# The scattering invariant of a class D wire and Béri degeneracy

## Premises and conventions

A normal lead is attached to the end of a superconducting wire. We derive the topological invariant of the wire, and the constraints it puts on the conductance, from the reflection matrix of this junction. A star denotes complex conjugation, $T$ transposition and a dagger the Hermitian conjugate. There are four premises.

1. **Particle–hole symmetry.** Quasiparticles obey a Bogoliubov–de Gennes equation $H\Psi=E\Psi$, with $E$ measured from the Fermi level. With Pauli matrices $\tau_i$ acting on the electron and hole components, $\tau_xH^*\tau_x=-H$. The antiunitary map $\mathcal P\Psi=\tau_x\Psi^*$ thus takes a solution at $E$ to one at $-E$, and $\mathcal P^2=+1$. No further symmetry is assumed, translation symmetry included. This defines class D.
2. **Lead.** The lead conserves charge. Near $E=0$ it carries $N$ incoming and $N$ outgoing electron modes, with spin states counted separately, and as many hole modes. Every mode is normalised to unit probability flux. The hole modes at $E$ are defined as the images under $\mathcal P$ of the electron modes at $-E$.
3. **Wire.** The wire is semi-infinite and its bulk has a gap around $E=0$, so it carries no quasiparticle flux away at these energies. Scattering is elastic and coherent, and the scattering amplitudes are continuous in $E$ at $E=0$.
4. **Measurement.** The superconductor is grounded. The conductance $G$ is the differential conductance at zero temperature and zero bias.

Collect the incoming amplitudes in a vector $\alpha$ with $2N$ components, electrons first, and the outgoing amplitudes in a vector $\beta$. The reflection matrix is defined by $\beta=r(E)\alpha$. By premise 3 all incoming flux returns to the lead, so $r(E)$ is unitary inside the gap.

## The reflection matrix at zero energy

Apply $\mathcal P$ to a scattering state at energy $E$. The result is a scattering state at $-E$, whose amplitudes are $\tau_x\alpha^*$ and $\tau_x\beta^*$ by premise 2. Hence $\tau_xr(E)^*\alpha^*=r(-E)\tau_x\alpha^*$ for every $\alpha$, or

$$r(-E)=\tau_x\,r(E)^*\,\tau_x. \tag{1}$$

At $E=0$ this relates the matrix to itself. Writing $r\equiv r(0)$, it fixes the block form

$$r=\begin{pmatrix}a&b^*\\ b&a^*\end{pmatrix}. \tag{2}$$

The $N\times N$ block $a$ describes normal reflection of an electron as an electron, and $b$ describes Andreev reflection of an electron as a hole. The blocks of $r^\dagger r=1$ and $rr^\dagger=1$ give

$$a^\dagger a+b^\dagger b=1,\qquad a^Tb+b^Ta=0,\qquad aa^\dagger+b^*b^T=1. \tag{3}$$

Now pass to the Majorana basis with the unitary matrix

$$\Omega=\frac1{\sqrt2}\begin{pmatrix}1&1\\-i&i\end{pmatrix},\qquad \Omega\tau_x=\Omega^*.$$

The second relation gives $\Omega\tau_x\alpha^*=(\Omega\alpha)^*$, so in this basis $\mathcal P$ is plain complex conjugation. Multiplying out the blocks,

$$O\equiv\Omega r\Omega^\dagger=\begin{pmatrix}\operatorname{Re}(a+b)&-\operatorname{Im}(a+b)\\ \operatorname{Im}(a-b)&\operatorname{Re}(a-b)\end{pmatrix}, \tag{4}$$

where real and imaginary parts are taken entry by entry. The matrix $O$ is real and unitary, hence orthogonal. From $O^TO=1$ follows $(\det O)^2=1$, and a similarity transformation preserves the determinant. Therefore

$$\boxed{Q\equiv\det r=\det O=\pm1.} \tag{5}$$

The sign does not depend on the choice of lead modes. If the incoming or the outgoing electron modes are mixed by a unitary matrix $U$, premise 2 makes the hole modes mix by $U^*$. The matrix $r$ is then multiplied on one side by $U\oplus U^*$ or its inverse, whose determinant is $|\det U|^2=1$. A junction without Andreev reflection has $b=0$ and $Q=|\det a|^2=+1$. We call $Q=+1$ trivial and $Q=-1$ topological.

Let the wire or the contact be deformed in such a way that $r$ stays unitary and varies continuously. Then $Q$ is a continuous function with values $\pm1$, and it is constant. A change of $Q$ requires that $r$ jump or lose unitarity, the latter occurring when the gap closes and the wire transmits at $E=0$. No crystal momentum has entered, so $Q$ is defined for periodic, quasiperiodic and amorphous wires alike.

## The invariant counts Majorana modes

Close the lead with a mirror that conserves charge, placed far enough from the junction that the propagating modes describe the wave between them. The mirror turns outgoing amplitudes into incoming ones through a matrix $w\oplus w^*$ with $w$ unitary. In the Majorana basis this is an orthogonal matrix $O_0$ of determinant $+1$. A bound state at $E=0$ that extends into the lead reproduces itself after one round trip:

$$O_0O\,\alpha=\alpha.$$

The product $O_0O$ is real orthogonal, has dimension $2N$ and has determinant $Q$. Its eigenvalues lie on the unit circle, and the non-real ones come in conjugate pairs of product $1$. Let $n_+$ and $n_-$ be the multiplicities of the eigenvalues $+1$ and $-1$. The determinant gives $Q=(-1)^{n_-}$, and the even dimension makes $n_++n_-$ even. Thus

$$Q=(-1)^{n_+}. \tag{6}$$

For $Q=-1$ the number $n_+$ of these bound states is odd, whatever the mirror, so there is at least one. An eigenvector of a real matrix with a real eigenvalue can be chosen real, and a real vector in the Majorana basis is invariant under $\mathcal P$. The state is therefore its own particle–hole partner: a Majorana zero mode.

## Conductance and Andreev eigenvalues

A small bias $V$ injects electrons in an energy window of width $eV$. By the Landauer argument each incoming mode carries a current $(e^2/h)V$. A normally reflected electron takes its charge back and is subtracted. A reflected hole carries the opposite charge in the opposite direction and is added. Under premise 4, summing over modes gives the Blonder–Tinkham–Klapwijk formula

$$G=\frac{e^2}{h}\left(N-\operatorname{Tr}a^\dagger a+\operatorname{Tr}b^\dagger b\right).$$

Define the Hermitian matrix $A=b^\dagger b$. Its eigenvalues $R_1,\dots,R_N$ are the Andreev eigenvalues. Both $A$ and $1-A=a^\dagger a$ are positive semidefinite, so $0\le R_k\le1$. Eliminating $a^\dagger a$ with the first of Eqs. (3),

$$G=\frac{2e^2}{h}\operatorname{Tr}A=\frac{2e^2}{h}\sum_{k=1}^N R_k. \tag{7}$$

## Béri degeneracy

We now show that every Andreev eigenvalue different from $0$ and $1$ has even multiplicity. Introduce

$$M=a^Tb,\qquad M^T=-M,$$

where the antisymmetry is the second of Eqs. (3). The complex conjugate of the third is $a^*a^T=1-bb^\dagger$, and that of the first is $a^Ta^*=1-A^*$. With these,

$$M^\dagger M=b^\dagger a^*a^Tb=b^\dagger(1-bb^\dagger)b=A(1-A), \tag{8}$$

$$MA=a^T(bb^\dagger)b=a^T(1-a^*a^T)b=(1-a^Ta^*)M=A^*M. \tag{9}$$

Define an antilinear map on the incoming electron amplitudes by

$$Kv=M^*v^*.$$

Let $v$ and $v'$ lie in the eigenspace of $A$ with eigenvalue $R$, and put $\kappa=\sqrt{R(1-R)}$. With the scalar product $\langle v,v'\rangle=v^\dagger v'$, the map has four properties.

- **It preserves the eigenspace.** The conjugate of Eq. (9) is $AM^*=M^*A^*$, so $AKv=M^*(Av)^*=R\,Kv$.
- **It rescales scalar products.** By Eq. (8), $\langle Kv,Kv'\rangle=(v^\dagger M^\dagger Mv')^*=\kappa^2\langle v,v'\rangle^*$.
- **Its square is $-\kappa^2$.** Antisymmetry gives $M^*=-M^\dagger$, so $K^2v=M^*Mv=-\kappa^2v$.
- **It maps a vector to an orthogonal one.** We have $\langle v,Kv\rangle=(v^TMv)^*=0$, because the quadratic form of an antisymmetric matrix vanishes.

Suppose $0<R<1$, so that $\kappa>0$. Choose a unit vector $v_1$ in the eigenspace and set

$$v_2=Kv_1/\kappa,\qquad\text{so that}\qquad Kv_2=-\kappa v_1. \tag{10}$$

By the four properties, $v_2$ is a unit vector with the same eigenvalue and is orthogonal to $v_1$. If a vector of the eigenspace is orthogonal to $v_1$ and $v_2$, its image under $K$ is orthogonal to $Kv_1$ and $Kv_2$, which span the same plane. The orthogonal complement of the pair within the eigenspace is therefore preserved by $K$, and the construction can be repeated there. Each repetition removes two dimensions until none is left, so the multiplicity of $R$ is even.

This is the Béri degeneracy. The operator $K/\kappa$ is antiunitary on the eigenspace and squares to $-1$, although no time-reversal symmetry was assumed. For $R=0$ or $R=1$ we have $\kappa=0$ and $Kv=0$, so no partner is produced and these eigenvalues may occur singly.

## The invariant as a parity

Let $m$ Andreev eigenvalues equal $1$, let $z$ equal $0$, and let the rest form $p$ pairs, so that

$$N=m+z+2p. \tag{11}$$

To express $Q$ through these numbers we bring $r$ to a canonical form. Take an orthonormal eigenbasis $v_k$ of $A$, arranged in the pairs of Eq. (10) wherever $0<R_k<1$. Define outgoing vectors by

$$u_k=\frac{av_k}{\sqrt{1-R_k}}\quad(R_k<1),\qquad u_k=(bv_k)^*\quad(R_k=1).$$

Vectors of the first kind are orthonormal because $a^\dagger a=1-A$. Those of the second kind are orthonormal because $b^\dagger b=A$. For the overlap between the two kinds, note that $R_k=1$ implies $av_k=0$. Then

$$u_k^\dagger\,av_l=v_k^Tb^Ta\,v_l=-(av_k)^Tb\,v_l=0.$$

The $u_k$ are thus an orthonormal basis of the outgoing electron modes.

It remains to find the action of $b$ on a pair. The third of Eqs. (3) gives

$$aM^*=aa^\dagger b^*=(1-b^*b^T)b^*=b^*(1-A^*),$$

so that $aKv=(1-R)(bv)^*$ for an eigenvector $v$. Inserting $v_1$ and $v_2$ and using Eq. (10),

$$bv_1=\sqrt R\,u_2^*,\qquad bv_2=-\sqrt R\,u_1^*.$$

Let $U$ and $V$ be the unitary matrices with columns $u_k$ and $v_k$. The relations just found state that

$$r=(U\oplus U^*)\,r_0\,(V\oplus V^*)^\dagger,$$

where $r_0$, after the same reordering of rows and columns, is a direct sum of blocks of three types:

$$r_{R=0}=\begin{pmatrix}1&0\\0&1\end{pmatrix},\qquad r_{R=1}=\begin{pmatrix}0&1\\1&0\end{pmatrix},\qquad r_{\rm pair}=\begin{pmatrix}\sqrt{1-R}\;1_2&\sqrt R\,J\\ \sqrt R\,J&\sqrt{1-R}\;1_2\end{pmatrix}. \tag{12}$$

Here $1_2$ is the $2\times2$ unit matrix and $J=\begin{pmatrix}0&-1\\1&0\end{pmatrix}$.

The outer factors have determinant $1$. The first block has determinant $+1$ and the second $-1$. The four sub-blocks of the third commute and $J^2=-1_2$, so its determinant is $\det[(1-R)1_2-RJ^2]=1$. Multiplying all factors,

$$\boxed{Q=(-1)^m.} \tag{13}$$

A topological wire thus has an odd number of perfectly Andreev-reflected channels, and a trivial wire has an even number.

## Consequences for the conductance

Counting each pair once, with eigenvalue $R_\nu$, Eq. (7) becomes

$$G=\frac{e^2}{h}\left(2m+4\sum_{\nu=1}^pR_\nu\right). \tag{14}$$

**One channel.** For $N=1$ there is no room for a pair, so $m$ is $0$ or $1$. By Eq. (13), $m=(1-Q)/2$, and

$$\boxed{G=\frac{e^2}{h}(1-Q)\qquad(N=1).} \tag{15}$$

The conductance is $2e^2/h$ for a topological wire and zero for a trivial one. The strength of the coupling and the disorder enter through $Q$ and in no other way.

**Several channels.** Equation (13) gives $m\ge(1-Q)/2$. Equations (11) and (13) together give $(-1)^z=(-1)^NQ$, so $z\ge[1-(-1)^NQ]/2$. Since $m\le\sum_kR_k\le N-z$,

$$1-Q\;\le\;\frac{G}{e^2/h}\;\le\;2N-1+(-1)^NQ. \tag{16}$$

For $N=2$ and $Q=-1$ the bounds coincide, and $G=2e^2/h$ again. For $N=2$ and $Q=+1$, the block $r_{\rm pair}$ is an admissible reflection matrix for every $R$, and $G$ can take any value from $0$ to $4e^2/h$. A conductance of $2e^2/h$ therefore determines $Q$ when $N=1$ but does not when $N=2$.

**Ideal point contact.** We call a contact ideal if it leaves no eigenchannel partially Andreev reflected, so that each $R_k$ is $0$ or $1$. Then $p=0$ and $G=2m\,e^2/h$. Writing $m=2n+1$ for $Q=-1$ and $m=2n$ for $Q=+1$,

$$\boxed{G=\frac{4e^2}{h}\times\begin{cases}n+\tfrac12,&Q=-1,\\ n,&Q=+1,\end{cases}\qquad n=0,1,2,\dots} \tag{17}$$

When the contact is opened at fixed $Q$, the parity of $m$ cannot change. The passage from one plateau to the next is made by a degenerate pair that rises from $0$ to $1$, which adds $4e^2/h$. The unpaired unit eigenvalue of the topological wire shifts the whole staircase by half a step. If Andreev reflection is as strong as Eq. (16) allows, then $N=1,2,3,4$ give $G=2,2,6,6$ in units of $e^2/h$ for $Q=-1$, and $G=0,4,4,8$ for $Q=+1$.

## Illustration: a Fibonacci Shiba chain on niobium

### Model

Represent a chain of magnetic atoms on superconducting Nb by one subgap (Shiba) fermion level $c_j$ per atom. The substrate enters as a grounded source of pairing that absorbs no quasiparticles at $E=0$. We assume nearest-neighbour hopping and pairing of equal amplitude $t>0$:

$$\hat H=\sum_{j\ge1}\Big[\epsilon_jc_j^\dagger c_j-t\big(c_j^\dagger c_{j+1}+c_j^\dagger c_{j+1}^\dagger+\text{h.c.}\big)\Big].$$

This Hamiltonian and all its parameters are assumed, so the results belong to the model and are not properties of Nb. Two kinds of adsorption site, with positive level energies $\epsilon_A$ and $\epsilon_B$, follow a Fibonacci sequence. With $\varphi=(1+\sqrt5)/2$, site $j$ is of kind $A$ when $s_j=\lfloor(j+1)/\varphi\rfloor-\lfloor j/\varphi\rfloor$ equals $1$, and of kind $B$ when it equals $0$. The chain begins $ABAAB$.

Substituting $c_j=(\gamma_j+i\gamma_j')/2$, with Hermitian Majorana operators $\gamma_j$ and $\gamma_j'$, gives up to a constant

$$\hat H=\frac i2\sum_{j\ge1}\big(\epsilon_j\gamma_j\gamma_j'+2t\,\gamma_j'\gamma_{j+1}\big).$$

The Bogoliubov–de Gennes matrix in the Majorana basis is therefore $iD$, with $D$ real, antisymmetric and tridiagonal. For amplitudes ordered as $\psi=(x_1,y_1,x_2,y_2,\dots)$, the entries above the diagonal are $\epsilon_1,2t,\epsilon_2,2t,\dots$

The lead has $N$ modes, and mode $j$ couples to site $j$ with an energy-independent level width $\Gamma>0$. Order the lead amplitudes in the same way as $\psi$. With a suitable choice of mode phases, the coupling matrix $W$ is $\sqrt\Gamma$ times the unit matrix on the first $2N$ components and zero on the others. For such a wide-band lead the Mahaux–Weidenmüller formula gives $O=1-iW^T(E-iD+\tfrac i2WW^T)^{-1}W$. At $E=0$ it is equivalent to

$$\big(D-\tfrac12WW^T\big)\psi=W\alpha,\qquad\beta=\alpha+W^T\psi, \tag{18}$$

with $\psi$ bounded along the chain.

### Solution

Beyond the contact, for $j>N$, the first of Eqs. (18) separates into two recursions:

$$x_{j+1}=\frac{\epsilon_j}{2t}\,x_j,\qquad y_j=\frac{2t}{\epsilon_j}\,y_{j-1}.$$

The sum of $s_j$ over $\ell$ consecutive sites telescopes and differs from $\ell/\varphi$ by less than $1$. The two kinds of site thus have frequencies $1/\varphi$ and $1-1/\varphi=1/\varphi^2$. Up to a bounded factor, the product of $\epsilon_j/2t$ over these sites is $e^{\lambda\ell}$, where

$$\lambda=\frac1\varphi\ln\frac{\epsilon_A}{2t}+\frac1{\varphi^2}\ln\frac{\epsilon_B}{2t}=\ln\frac{t_c}{t},\qquad t_c=\frac{\epsilon_A}{2}\left(\frac{\epsilon_B}{\epsilon_A}\right)^{1/\varphi^2}. \tag{19}$$

For $\lambda\ne0$ the zero-energy Green function of the bulk chain is built from these products, taken in the direction in which they decay. It falls exponentially with distance and is a bounded operator. Hence $E=0$ lies in a gap, as premise 3 requires.

For $\lambda>0$ the $x_j$ grow unless $x_{N+1}=0$, while the $y_j$ decay. The first $d=2N$ rows of Eq. (18) then form a closed system.

For $\lambda<0$ the $y_j$ grow unless $y_N=0$. The first $d=2N-1$ rows then form a closed system, and row $2N$ fixes $x_{N+1}$, from which the $x_j$ decay. Because $y_N=0$, the last Majorana component of the lead is reflected unchanged.

Let $D_d$ be the leading $d\times d$ block of $D$. Its eigenvalues are imaginary or zero, so $D_d-\Gamma/2$ is invertible. In both cases the first $d$ components are reflected by $1+\Gamma(D_d-\Gamma/2)^{-1}$, that is,

$$O=\big[(D_d+\Gamma/2)(D_d-\Gamma/2)^{-1}\big]\oplus1_{2N-d}. \tag{20}$$

Transposition gives $\det(D_d-\Gamma/2)=(-1)^d\det(D_d+\Gamma/2)$. Therefore

$$Q=(-1)^d=\operatorname{sign}\lambda$$

for every $N$ and every $\Gamma>0$, and the chain is topological for $t>t_c$. For $N=1$, Eq. (20) gives $a=0$ and $b=-1$ in the topological phase. In the trivial phase it gives $b=0$ and $a=(\epsilon_1+i\Gamma/2)/(\epsilon_1-i\Gamma/2)$. Both agree with Eq. (15).

### Numbers

Assume $\epsilon_A$ = 0.1 meV, $\epsilon_B$ = 0.3 meV and $\Gamma$ = 0.3 meV. Equation (19) puts the transition at $t_c$ = 0.0761 meV. An assumed hopping of 0.14 meV gives $\lambda$ = −0.610, a topological chain whose Majorana amplitude $x_j$ has a decay length $1/|\lambda|$ of 1.64 sites. An assumed hopping of 0.04 meV gives $\lambda$ = 0.643, a trivial chain.

For each chain we form $O$ from Eq. (20), extract $b$ with Eq. (4), diagonalise $b^\dagger b$ and obtain $G$ from Eq. (7).

| $t$ (meV) | $N$ | $Q$ | Andreev eigenvalues | $G$ in units of $e^2/h$ |
|---|---|---|---|---|
| 0.14 | 1 | $-1$ | 1.000 | 2.000 |
| 0.14 | 2 | $-1$ | 1.000, 0 | 2.000 |
| 0.14 | 3 | $-1$ | 1.000, 0.125, 0.125 | 2.500 |
| 0.04 | 1 | $+1$ | 0 | 0 |
| 0.04 | 2 | $+1$ | 0.038, 0.038 | 0.152 |
| 0.04 | 3 | $+1$ | 0.080, 0.080, 0 | 0.319 |

Every eigenvalue strictly between $0$ and $1$ appears twice. The trivial chain has no unit eigenvalue: its conductance vanishes for one mode and is carried by a single degenerate pair for two or three modes. The topological chain has one unit eigenvalue for each of the three contacts, which pins $G$ at $2e^2/h$ for one and for two modes. With three modes a pair with $R$ = 0.125 joins the unit eigenvalue, so this contact is not ideal. Equation (14) then gives $G=(2+4R)\,e^2/h$ = 2.500 $e^2/h$, between the plateaus $n=0$ and $n=1$ of the half-integer staircase.

Equation (14) splits the conductance into a quantised part from the unit eigenvalues and a continuous part from the pairs, and the figure shows both at work in $G$ as a function of the hopping $t$, at fixed $\epsilon_A$ = 0.1 meV, $\epsilon_B$ = 0.3 meV and $\Gamma$ = 0.3 meV. Below $t_c$ = 0.0761 meV the conductance vanishes for one mode and grows smoothly with $t$ for two and three modes. At $t_c$ a unit eigenvalue appears and $G$ jumps: the curves for $N=1$ and $N=2$ then coincide at $2e^2/h$, while for $N=3$ a degenerate pair adds a contribution that depends on $t$.

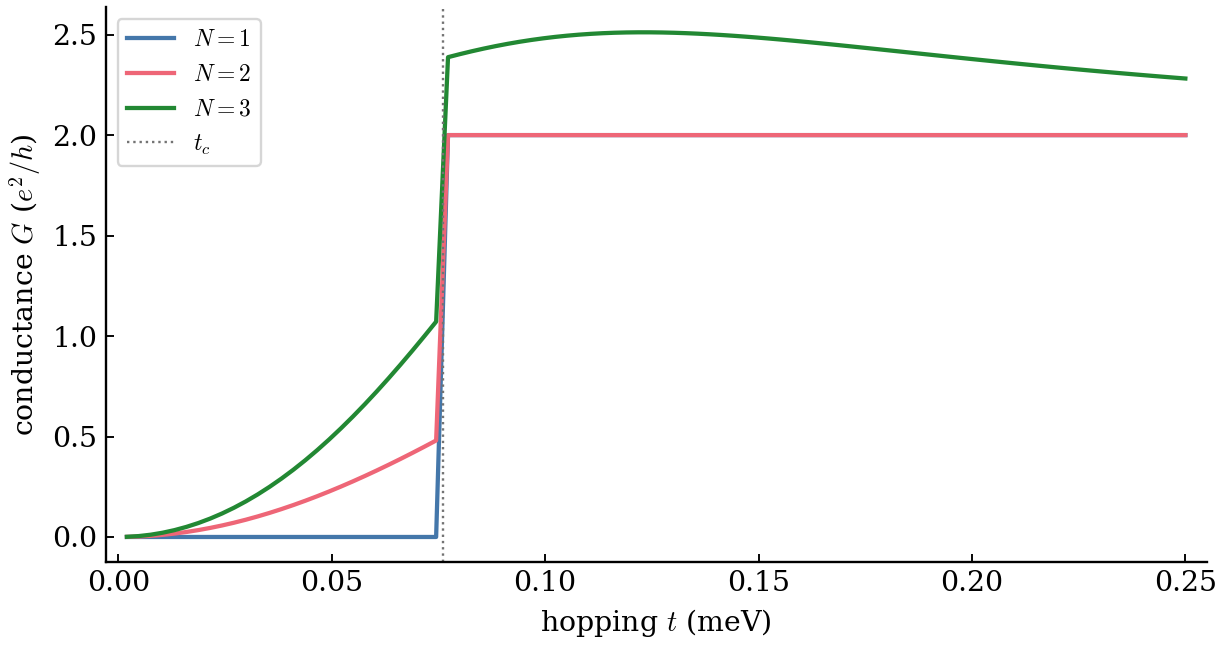

